# Office hours: the linear limit of electrode kinetics and its error

**Student:** My notes say that a silver electrode in silver nitrate solution behaves as a resistor near equilibrium, with a resistance free of the transfer coefficient. The rate law is built from exponentials that contain this coefficient. How can it drop out?

**Lecturer:** We derive the law first, so that you can see where it drops out and where it stays. Take a silver film, such as a contact metal layer, in a silver nitrate solution. The electrode reaction is

$$\mathrm{Ag^+ + e^- \rightleftharpoons Ag}.$$

These are the premises of the model:

1. The reaction is a single one-electron step at a uniform temperature $T$.
2. The silver ion concentration at the surface equals the bulk value $c$. The activity of the ion is $c/c^\circ$, with $c^\circ = 1$ mol/L, and the activity of the solid silver is 1.
3. The potential $E$ of the electrode is measured against a fixed reference, with the ohmic drop in the solution subtracted.
4. The oxidation and reduction partial current densities are
$$j_a = A\,e^{a f E},\qquad j_c = B\,c\,e^{-b f E},\qquad f=\frac{F}{RT}.$$
The constants $A$, $B$, $a$ and $b$ are positive and independent of $E$ and $c$.

The net current density is $j=j_a-j_c$, so oxidation counts as positive. All current densities refer to the electrode area.

## Why one coefficient is enough

**Student:** You have two coefficients, $a$ and $b$. My notes have one, $\alpha$. Who allowed you to remove the other?

**Lecturer:** Thermodynamics removes it. At the equilibrium potential $E_{\rm eq}$ the partial currents balance:

$$A\,e^{a f E_{\rm eq}} = B\,c\,e^{-b f E_{\rm eq}}.$$

Multiply by $e^{b f E_{\rm eq}}/A$ and take the logarithm:

$$E_{\rm eq}=\frac{1}{(a+b)f}\,\ln\frac{Bc}{A}.$$

The Nernst equation for this reaction, with the activities of premise 2, reads

$$E_{\rm eq}=E^\circ+\frac{1}{f}\ln\frac{c}{c^\circ}.$$

Both expressions must hold for every $c$ to which the premises apply. Their derivatives with respect to $\ln c$ are $1/[(a+b)f]$ and $1/f$. Hence $a+b=1$. We name $b=\alpha$, the cathodic transfer coefficient, so that $a=1-\alpha$. Since $a$ and $b$ are positive, $0<\alpha<1$.

**Student:** And the exchange current density?

**Lecturer:** It is the common value of the two partial current densities at equilibrium:

$$j_0=A\,e^{(1-\alpha)fE_{\rm eq}}=B\,c\,e^{-\alpha fE_{\rm eq}}.$$

Now define the overpotential $\eta=E-E_{\rm eq}$ and its scaled form $x=f\eta$. Put $E=E_{\rm eq}+\eta$ into each partial current. The factor belonging to $E_{\rm eq}$ gives $j_0$ in both, which leaves

$$\frac{j}{j_0}=g(x)=e^{(1-\alpha)x}-e^{-\alpha x}.$$

This is the Butler–Volmer equation under our premises.

## The expansion

**Student:** Then $\alpha$ is in both exponents. I still do not see it leave.

**Lecturer:** Expand them. The exponential series converges for every real argument, so we may subtract the two series term by term:

$$g(x)=\sum_{n=1}^{\infty}\frac{(1-\alpha)^n-(-\alpha)^n}{n!}\,x^n.$$

The term $n=0$ is $1-1=0$. The next three numerators are

$$(1-\alpha)+\alpha=1,$$

$$(1-\alpha)^2-\alpha^2=1-2\alpha,$$

$$(1-\alpha)^3+\alpha^3=1-3\alpha+3\alpha^2.$$

Therefore, as $x\to0$,

$$\frac{j}{j_0}=x+\frac{1-2\alpha}{2}x^2+\frac{1-3\alpha+3\alpha^2}{6}x^3+O(x^4).$$

The first coefficient is the sum of the two transfer coefficients. Thermodynamics fixed that sum at 1, and this is why $\alpha$ leaves the linear term. It remains in the next two.

**Student:** So the resistance comes from the first term?

**Lecturer:** Yes. Define the charge-transfer resistance for unit area as the slope of overpotential against current density at equilibrium:

$$R_{\rm ct}=\left.\frac{d\eta}{dj}\right|_{\eta=0}.$$

From $j=j_0\,g(f\eta)$ the inverse slope is $dj/d\eta=j_0 f g'(0)=j_0f$. Hence

$$\boxed{R_{\rm ct}=\frac{1}{f j_0}=\frac{RT}{Fj_0}}$$

and the linear law is $j_{\rm lin}=\eta/R_{\rm ct}=j_0x$. The unit of $R_{\rm ct}$ is that of resistance times area. An electrode of area $S$ with uniform current density has the resistance $R_{\rm ct}/S$.

## Independent of the transfer coefficient, at fixed what?

**Student:** I object. You defined $j_0$ with $\alpha$ in the exponent. If $j_0$ depends on $\alpha$, so does $R_{\rm ct}$.

**Lecturer:** The objection is sound, and it makes the statement sharper: $R_{\rm ct}$ is independent of $\alpha$ at given $j_0$. Let us see how $j_0$ varies. Call $J^\circ$ the exchange current density at $c=c^\circ$, where $E_{\rm eq}=E^\circ$. Then

$$J^\circ=A\,e^{(1-\alpha)fE^\circ}.$$

At another concentration the Nernst equation gives $f(E_{\rm eq}-E^\circ)=\ln(c/c^\circ)$. Dividing $j_0$ by $J^\circ$ yields

$$\frac{j_0}{J^\circ}=e^{(1-\alpha)\ln(c/c^\circ)},\qquad\text{so}\qquad j_0=J^\circ\left(\frac{c}{c^\circ}\right)^{1-\alpha}.$$

**Student:** Does the reduction branch agree?

**Lecturer:** It does. That branch carries a factor $c/c^\circ$ from the concentration and a factor $(c/c^\circ)^{-\alpha}$ from the shifted potential. Their product is again $(c/c^\circ)^{1-\alpha}$.

So if you specify $J^\circ$ and $c\neq c^\circ$, the value of $\alpha$ enters $R_{\rm ct}$ through $j_0$. If you specify $j_0$, it does not enter. Two electrodes with the same $T$ and $j_0$ but different $\alpha$ have the same $R_{\rm ct}$, and $R_{\rm ct}$ at one concentration cannot tell them apart.

## How wrong is the straight line?

**Student:** If they share the resistance, is the linear law equally good for both?

**Lecturer:** No. Define its relative error against the full law:

$$\delta=\frac{j_{\rm lin}-j}{j}=\frac{x}{g(x)}-1,\qquad x\neq0.$$

The division is allowed, because $g(0)=0$ and

$$g'(x)=(1-\alpha)e^{(1-\alpha)x}+\alpha e^{-\alpha x}>0.$$

Thus $g$ has the sign of $x$ and vanishes at no other point.

Abbreviate

$$p=\frac{1-2\alpha}{2},\qquad q=\frac{1-3\alpha+3\alpha^2}{6}.$$

Then $g=x\,[1+px+qx^2+O(x^3)]$. With $1/(1+v)=1-v+v^2+O(v^3)$ and $v=px+qx^2+O(x^3)$ we get

$$\frac{x}{g}=1-px+(p^2-q)x^2+O(x^3).$$

Put the last coefficient over the denominator 12:

$$p^2-q=\frac{3(1-4\alpha+4\alpha^2)-2(1-3\alpha+3\alpha^2)}{12}=\frac{1-6\alpha+6\alpha^2}{12}.$$

The error is therefore

$$\delta=-\frac{1-2\alpha}{2}\,x+\frac{1-6\alpha+6\alpha^2}{12}\,x^2+O(x^3).$$

For $\alpha\neq\tfrac12$ it starts at first order in $x$ and changes sign with a small overpotential. For $\alpha=\tfrac12$ the first-order term vanishes and $\delta=-x^2/24+O(x^3)$.

**Student:** My notes say plus $x^2/24$.

**Lecturer:** That is the magnitude. With our definition the sign is negative: the linear law gives too small a current magnitude when $\alpha=\tfrac12$.

## The symmetric case, with a bound

**Student:** A leading term tells me what happens as $x\to0$. I apply a finite overpotential. Why should I trust $x^2/24$ there?

**Lecturer:** For $\alpha=\tfrac12$ we can turn it into a bound. The full law is

$$j=j_0\left(e^{x/2}-e^{-x/2}\right)=2j_0\sinh\frac{x}{2}.$$

With $u=x/2$ the error becomes

$$\delta=\frac{u}{\sinh u}-1.$$

Use the series

$$\frac{\sinh u}{u}=\sum_{n=0}^{\infty}\frac{u^{2n}}{(2n+1)!}.$$

For $u\neq0$ its first term is 1 and all others are positive, so $\sinh u/u>1$ and $\delta<0$. That settles the sign at every nonzero overpotential.

For the size, multiply the series by $1-u^2/6$. The constant term of the product is 1. For $n\ge1$ the coefficient of $u^{2n}$ is

$$\frac{1}{(2n+1)!}-\frac{1}{6(2n-1)!}=\frac{1}{(2n+1)!}\left[1-\frac{2n(2n+1)}{6}\right].$$

The bracket is zero for $n=1$ and negative for $n\ge2$. Consequently

$$\left(1-\frac{u^2}{6}\right)\frac{\sinh u}{u}\le1.$$

Divide by the positive number $\sinh u/u$ to obtain $1-u^2/6\le u/\sinh u$. Together with the sign this gives

$$\boxed{0<-\delta\le\frac{x^2}{24}\qquad\left(\alpha=\tfrac12,\ x\neq0\right)}$$

**Student:** So I can choose a tolerance first and find the overpotential from it?

**Lecturer:** Yes. If you accept a relative error of magnitude $\tau$, it suffices that $x^2/24\le\tau$, or

$$|\eta|\le\frac{RT}{F}\sqrt{24\,\tau}.$$

This is a sufficient condition under the premises with $\alpha=\tfrac12$.

## Can two polarities rescue the asymmetric case?

**Student:** Suppose $\alpha$ is not $\tfrac12$. Must I live with the first-order error?

**Lecturer:** Not if you use both polarities. Take the currents at $+\eta$ and $-\eta$ and form

$$j_s=\frac{j(\eta)-j(-\eta)}{2}.$$

Even powers of $x$ cancel, and odd powers survive:

$$\frac{j_s}{j_0}=x+qx^3+O(x^5).$$

The relative error of the linear law against $j_s$ is then $-qx^2+O(x^4)$. Completing the square gives

$$q=\frac{1}{24}+\frac12\left(\alpha-\frac12\right)^2.$$

So the leading error is second order for every $\alpha$ between 0 and 1, and its coefficient is smallest at $\alpha=\tfrac12$.

**Student:** And what you cancelled is the part that knows about $\alpha$?

**Lecturer:** Only in part: the surviving cubic term also contains $\alpha$, through $q$. The sum of the two currents isolates the quadratic term to leading order:

$$\frac{j(\eta)+j(-\eta)}{j_0}=(1-2\alpha)x^2+O(x^4).$$

With $j_0$ known from $R_{\rm ct}$, this sum determines $\alpha$ to leading order. The slope gives $j_0$, and the curvature gives $\alpha$.

## A silver electrode in numbers

**Student:** Put numbers in. I want to see the error, not just its symbol.

**Lecturer:** Take a model silver film in silver nitrate solution at 298.15 K, with $c/c^\circ=$ 0.1. Its area is 0.5 cm². We assume $J^\circ=$ 10 mA/cm² and $\alpha=$ 0.5. The applied overpotential is 10 mV.

The thermal voltage is $RT/F=$ 25.7 mV, so $x=$ 0.389. The concentration law gives

$j_0=J^\circ(c/c^\circ)^{1/2}=$ 3.16 mA/cm².

The charge-transfer resistance for unit area is

$R_{\rm ct}=RT/(Fj_0)=$ 8.12 Ω cm²,

and the film has the resistance $R_{\rm ct}/S=$ 16.2 Ω.

**Student:** Now the two currents.

**Lecturer:** The linear law gives 1.231 mA/cm². The full law gives 1.239 mA/cm². The linear value is lower by 0.628 % of the full value. The bound $x^2/24$ is 0.631 %, which is larger than the error, as the derivation demands.

For a tolerance of 1 %, the sufficient condition is $|\eta|\le$ 12.6 mV. The applied overpotential meets it.

**Student:** And if the assumed $\alpha$ is wrong?

**Lecturer:** Keep $j_0$ and assume $\alpha=$ 0.3 instead. The resistance does not change, but the error does:

| Current compared with the linear law | Linear magnitude is |
|---|---|
| At $+\eta$ | too low by 8.07 % |
| At $-\eta$ | too high by 7.42 % |
| Mean $j_s$ of both polarities | too low by 0.929 % |

**Student:** So the same resistance can come with a different error.

**Lecturer:** Yes. In this model $j_0$ and $T$ set the slope, while $\alpha$ sets how soon the current leaves the straight line. Using both polarities removes the first-order part of that departure.

Taking the mean of both polarities turns the first-order error into a second-order one, as the plot of the error magnitude against $\eta$ shows for $\alpha=$ 0.3 at 298.15 K, with the symmetric case $\alpha=$ 0.5 for comparison. At small $\eta$ the error at a single polarity for $\alpha=$ 0.3 grows in proportion to $\eta$, while the other two curves grow as $\eta^2$. The single-polarity curve therefore crosses the tolerance of 1 % at a much smaller overpotential than the mean does.

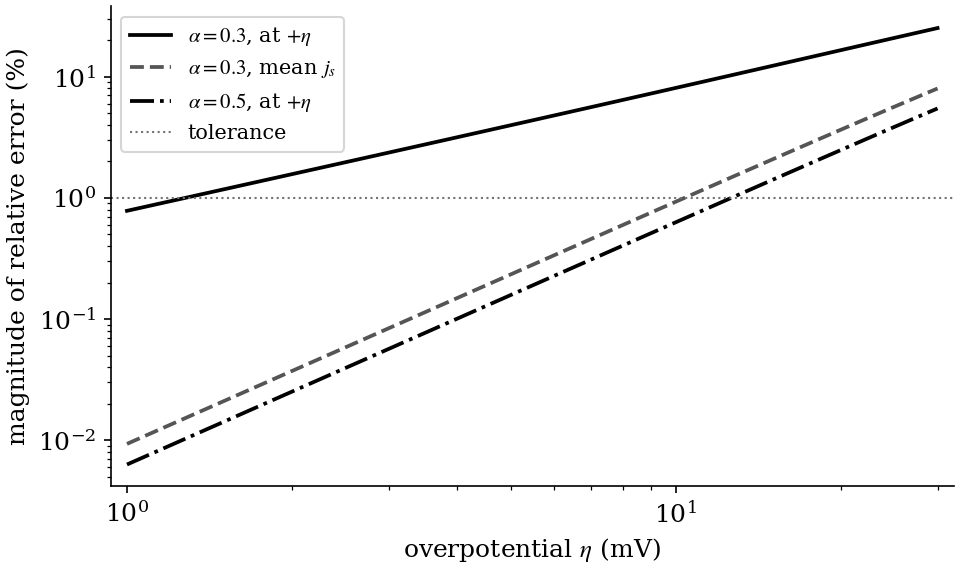

